\section*{Fluorine density with CF$_3$ recombination and oxygen scavenging: limits and scaling}

\subsection*{1. Model and result}

Premises: a well-mixed discharge volume in steady state.
\begin{itemize}
\item Dissociation of CF$_4$ makes F and CF$_3$ in equal numbers, each at rate $G$ per volume.
\item F and CF$_3$ recombine to CF$_4$ with the two-body coefficient $k$.
\item F is lost at frequency $W$, which lumps silicon, walls and pump.
\item Oxygen removes CF$_3$ at frequency $S$, and each removal releases $q$ F atoms.
\item $G$, $k$, $S$, $W$ are positive and do not depend on the two radical densities $n_F$ and $n_C$ (for CF$_3$).
\end{itemize}
The balances are
\begin{equation}
G+qSn_C-kn_Fn_C-Wn_F=0,\qquad G-kn_Fn_C-Sn_C=0 .
\label{bal}
\end{equation}
Subtracting the second from the first cancels production and recombination:
\begin{equation}
Wn_F=(1+q)Sn_C .
\label{diff}
\end{equation}
The second balance gives $n_C=G/(S+kn_F)$. Inserted in \eqref{diff}, this yields
\begin{equation}
Wn_F\,(S+kn_F)=(1+q)GS .
\label{quad}
\end{equation}
The two roots have a negative product, so one is positive:
\begin{equation}
n_F=\frac{S}{2k}\left[-1+\sqrt{1+\frac{4k(1+q)G}{SW}}\,\right].
\label{main}
\end{equation}

\subsection*{2. Dimensional analysis}

Take density and time as independent dimensions. The five quantities $n_F,G,k,S,W$ then form three dimensionless groups, for instance
\begin{equation}
y=\frac{kn_F}{S},\qquad \frac{kG}{S^2},\qquad \frac{W}{S},
\end{equation}
and $q$ is a fourth. Dimensions alone therefore leave $y$ as a function of three variables. Equation \eqref{quad} merges these into one:
\begin{equation}
y(1+y)=\Lambda,\qquad \Lambda=\frac{k(1+q)G}{SW},\qquad y=\frac{-1+\sqrt{1+4\Lambda}}{2}.
\label{scaled}
\end{equation}
The group $y$ is the ratio of the two CF$_3$ loss rates, recombination over scavenging. The fraction of CF$_3$ that is scavenged is $1/(1+y)$.

Two reference densities follow:
\begin{equation}
n_\infty=\frac{(1+q)G}{W},\qquad n_r=\sqrt{\frac{(1+q)GS}{kW}}=\frac{n_\infty}{\sqrt{\Lambda}},
\end{equation}
\begin{equation}
\frac{n_F}{n_\infty}=\frac{1}{1+y},\qquad \frac{n_F}{n_r}=\sqrt{\frac{y}{1+y}} .
\label{ratios}
\end{equation}
Both ratios are below 1, so $n_F$ lies below both reference densities.

\subsection*{3. The two regimes}

\textbf{Scavenging regime, $\Lambda\ll1$.} Expanding the root in \eqref{scaled} gives $y=\Lambda-\Lambda^2+2\Lambda^3-\dots$, hence
\begin{equation}
n_F=\frac{(1+q)G}{W}-\frac{k(1+q)^2G^2}{SW^2}+\dots
\label{small}
\end{equation}
The first term says that every dissociation ends in $1+q$ free F atoms. The second is the first loss to recombination.

\textbf{Recombination regime, $\Lambda\gg1$.} Now $y=\sqrt\Lambda-\tfrac12+\tfrac{1}{8\sqrt\Lambda}-\dots$, hence
\begin{equation}
n_F=\sqrt{\frac{(1+q)GS}{kW}}-\frac{S}{2k}+\frac{S}{8k}\sqrt{\frac{SW}{k(1+q)G}}-\dots
\label{large}
\end{equation}
The binomial series behind \eqref{small} converges for $\Lambda<1/4$, and the one behind \eqref{large} for $\Lambda>1/4$.

\textbf{Local exponent.} Differentiating $\Lambda=y(1+y)$ gives
\begin{equation}
s\equiv\frac{d\ln y}{d\ln\Lambda}=\frac{1+y}{1+2y},
\label{slope}
\end{equation}
which falls from 1 to $1/2$ as $\Lambda$ grows. Since $n_F=(S/k)\,y(\Lambda)$, each parameter has the following exponent $\partial\ln n_F/\partial\ln(\cdot)$ with the others fixed. The last column is its value at $\Lambda=1$.

\begin{center}
\begin{tabular}{lcccc}
parameter & exponent & $\Lambda\ll1$ & $\Lambda\gg1$ & crossover\\ \hline
$G$ & $s$ & $1$ & $1/2$ & $SW/[k(1+q)]$\\
$W$ & $-s$ & $-1$ & $-1/2$ & $k(1+q)G/S$\\
$S$ & $1-s$ & $0$ & $1/2$ & $k(1+q)G/W$\\
$k$ & $-(1-s)$ & $0$ & $-1/2$ & $SW/[(1+q)G]$\\
$1+q$ & $s$ & $1$ & $1/2$ & $SW/(kG)$
\end{tabular}
\end{center}

\subsection*{4. Parameter by parameter}

\textbf{Production $G$.} Small $G$: $n_F$ is linear, with a correction $-k(1+q)^2G^2/(SW^2)$. Large $G$: $n_F$ grows as $G^{1/2}$, shifted down by $S/(2k)$, which does not depend on $G$.

\textbf{Fluorine loss $W$.} Large $W$: $n_F\to(1+q)G/W$, with a correction of order $W^{-2}$. Small $W$: $n_F$ grows as $W^{-1/2}$, less the constant $S/(2k)$. The consumption $Wn_F$ has exponent $1-s>0$. Added silicon area that raises $W$ therefore lowers the density but raises the total consumption, whose ceiling is $(1+q)G$.

\textbf{Recombination $k$.} Small $k$: $n_F$ drops linearly from $n_\infty$. Large $k$: $n_F$ falls as $k^{-1/2}$, with a correction $-S/(2k)$.

\textbf{Scavenging $S$.} Large $S$: $n_F$ saturates at $n_\infty$, with a deficit that falls as $1/S$. Small $S$: $n_F$ vanishes as $S^{1/2}$, with a correction $-S/(2k)$. By \eqref{diff}, $n_C$ then diverges as $S^{-1/2}$. At $S=0$ the time-dependent balances give $d(n_C-n_F)/dt=Wn_F$, so CF$_3$ accumulates and no steady state exists.

A further CF$_3$ loss at frequency $L$, without release of F, removes this singularity. Equation \eqref{diff} becomes $Wn_F=[(1+q)S+L]\,n_C$, and
\begin{equation}
n_F=\frac{S+L}{2k}\left[-1+\sqrt{1+\frac{4k\,[(1+q)S+L]\,G}{(S+L)^2W}}\,\right].
\label{wall}
\end{equation}
In its recombination regime $n_F\simeq\sqrt{[(1+q)S+L]G/(kW)}$. The $S^{1/2}$ law thus requires $(1+q)S\gg L$. Below that, $n_F$ levels off at a value set by $L$.

\textbf{Release number $q$.} Small $q$: $n_F(q)=n_F(0)\,[1+s_0q+\dots]$, where $s_0$ is $s$ at $q=0$. A CF$_3$ radical holds three F atoms, so $q\le3$ and the upper end is a finite bound. Because $s$ lies between $1/2$ and 1, integration over $\ln(1+q)$ gives
\begin{equation}
2<\frac{n_F(q=3)}{n_F(q=0)}<4 .
\end{equation}

\subsection*{5. Where the crossover lies}

Four markers follow from \eqref{scaled}--\eqref{slope}:
\begin{itemize}
\item $\Lambda=1/4$: the two series exchange their domains of convergence.
\item $\Lambda=3/4$, $y=1/2$: the exponent $s$ is midway, at $3/4$.
\item $\Lambda=1$: the leading terms cross, $n_\infty=n_r$. There $n_F/n_\infty=(\sqrt5-1)/2$, or 0.618.
\item $\Lambda=2$, $y=1$: CF$_3$ is lost equally to recombination and to oxygen.
\end{itemize}
The width follows from \eqref{ratios}. The leading terms exceed $n_F$ by a fraction $\delta$ of themselves at
\begin{equation}
\Lambda_-=\frac{\delta}{(1-\delta)^2},\qquad \Lambda_+=\frac{(1-\delta)^2}{[1-(1-\delta)^2]^2}.
\end{equation}
For $\delta$ of 10\% these are 0.123 and 22.4. Between them, a span by a factor of 182, neither leading term is that close.

\subsection*{6. Pressure and oxygen fraction}

Let $N=p/(k_BT)$ be the gas density and $x$ the O$_2$ fraction of the feed. Set
\begin{equation}
G=\nu(1-x)N,\qquad S=2\beta k_OxN,
\label{feed}
\end{equation}
where $\nu$ is the dissociation frequency of CF$_4$, $\beta$ the share of fed oxygen atoms present as free O, and $k_O$ the coefficient of CF$_3$ + O. Hold $\nu,\beta,k,k_O,W,q,T$ fixed. Then
\begin{equation}
\Lambda=a\,\frac{1-x}{x},\qquad a=\frac{(1+q)k\nu}{2\beta k_OW}.
\end{equation}
Pressure drops out of $\Lambda$, so $n_F=(S/k)\,y$ is proportional to $p$ in both regimes.

For the fraction $x$ the limits are
\begin{equation}
n_F\simeq\frac{2\beta k_ON}{k}\left(\sqrt{ax}-\frac{x}{2}\right)\ (x\to0),\qquad
n_F\simeq\frac{(1+q)\nu N}{W}(1-x)\ (x\to1).
\end{equation}
Both vanish, so a maximum lies between. With \eqref{slope},
\begin{equation}
\frac{d\ln n_F}{dx}=\frac{1-s}{x}-\frac{s}{1-x}=0\quad\Rightarrow\quad x=1-s=\frac{y}{1+2y}.
\end{equation}
Then $(1-x)/x=(1+y)/y$, and $y(1+y)=a(1+y)/y$ gives $y=\sqrt a$. Since $y$ falls monotonically with $x$, this point is unique:
\begin{equation}
x_m=\frac{\sqrt a}{1+2\sqrt a},\qquad n_{F,m}=\frac{(1+q)\nu N}{W\,(1+2\sqrt a)} .
\label{opt}
\end{equation}
The leading terms cross at $x_c=a/(1+a)$, where $\Lambda=1$.

\subsection*{7. Numbers: CF$_4$ with O$_2$ in a barrel etcher}

Conditions: 500 mTorr and 10\% O$_2$. The other inputs are assumed, so the results belong to this model reactor:
\begin{itemize}
\item assumed gas temperature $T$: 300 K;
\item assumed $\nu$: 0.05 s$^{-1}$; assumed $\beta$: 2\%;
\item assumed $k$: 10⁻¹¹ cm$^3$ s$^{-1}$; assumed $k_O$: 3 × 10⁻¹¹ cm$^3$ s$^{-1}$;
\item assumed $W$: 5 s$^{-1}$;
\item assumed scavenging step CF$_3$ + O $\to$ COF$_2$ + F, so $q=1$.
\end{itemize}
The gas density is 1.61 × 10¹⁶ cm$^{-3}$, and $\Lambda$ is 1.50. The setting lies inside the crossover, on the side $\Lambda>1$. Each crossover value below is reached by changing that parameter alone.

\begin{center}
\begin{tabular}{lcc}
parameter & setting & crossover ($\Lambda=1$)\\ \hline
$G$ (cm$^{-3}$ s$^{-1}$) & 7.24 × 10¹⁴ & 4.83 × 10¹⁴\\
$S$ (s$^{-1}$) & 1930 & 2900\\
$W$ (s$^{-1}$) & 5 & 7.50\\
$k$ (cm$^3$ s$^{-1}$) & 10⁻¹¹ & 6.67 × 10⁻¹²\\
$q$ & 1 & 0.333
\end{tabular}
\end{center}

Densities:
\begin{itemize}
\item Equation \eqref{main}: $n_F$ is 1.59 × 10¹⁴ cm$^{-3}$; by \eqref{diff}, $n_C$ is 2.06 × 10¹¹ cm$^{-3}$.
\item Strong-scavenging value $n_\infty$: 2.90 × 10¹⁴ cm$^{-3}$.
\item Recombination value $n_r$: 2.37 × 10¹⁴ cm$^{-3}$; the three terms of \eqref{large} give 1.60 × 10¹⁴ cm$^{-3}$, within two percent of \eqref{main}.
\end{itemize}

\textbf{Sensitivities.} The exponent $s$ is 0.689. A one-percent rise in $G$ thus raises $n_F$ by about 0.689 percent, and a one-percent rise in $S$ raises it by about 0.311 percent. Doubling $W$ multiplies $n_F$ by 0.608 and the consumption $Wn_F$ by 1.22.

\textbf{Oxygen fraction.} Here $a$ is 0.167. The leading terms cross at 14.3 percent O$_2$, and \eqref{opt} puts the maximum at 22.5 percent. There $n_F$ is 1.77 × 10¹⁴ cm$^{-3}$, a factor of 1.12 above the value at the setting.

The full density $n_F$ stays below both leading terms, follows $n_r$ at small $x$ and $n_\infty$ at large $x$, and has its maximum to the right of their crossing. The three densities are plotted against the O$_2$ fraction $x$ at 500 mTorr and 300 K, with $\nu$, $\beta$, $k$, $k_O$, $W$ and $q$ held at the values listed above.

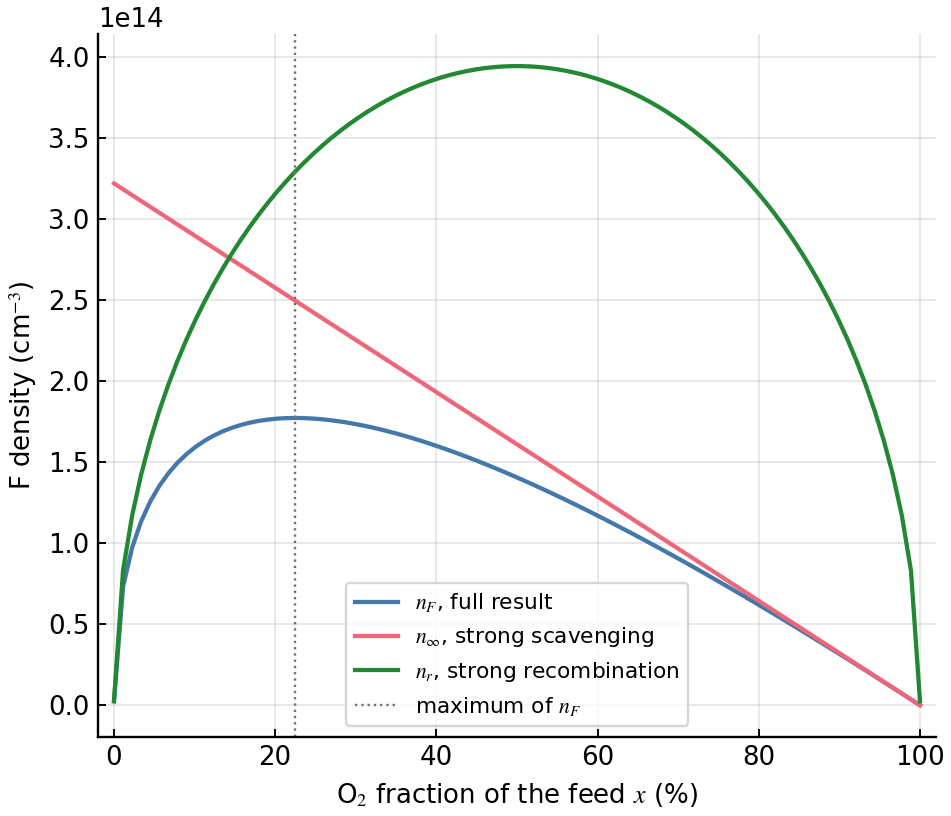

\textbf{Check on fixed $G$ and $S$.} Scavenging binds one O atom and removes one CF$_4$ molecule net, both at rate $Sn_C$. Over an assumed gas residence time of 1 s this uses 12.3 percent of the fed oxygen atoms and 2.74 percent of the fed CF$_4$. The model leaves both drains out. Since $Sn_C=Wn_F/(1+q)$ is proportional to $p$ under the premises of Section 6, these shares do not change with pressure at fixed residence time.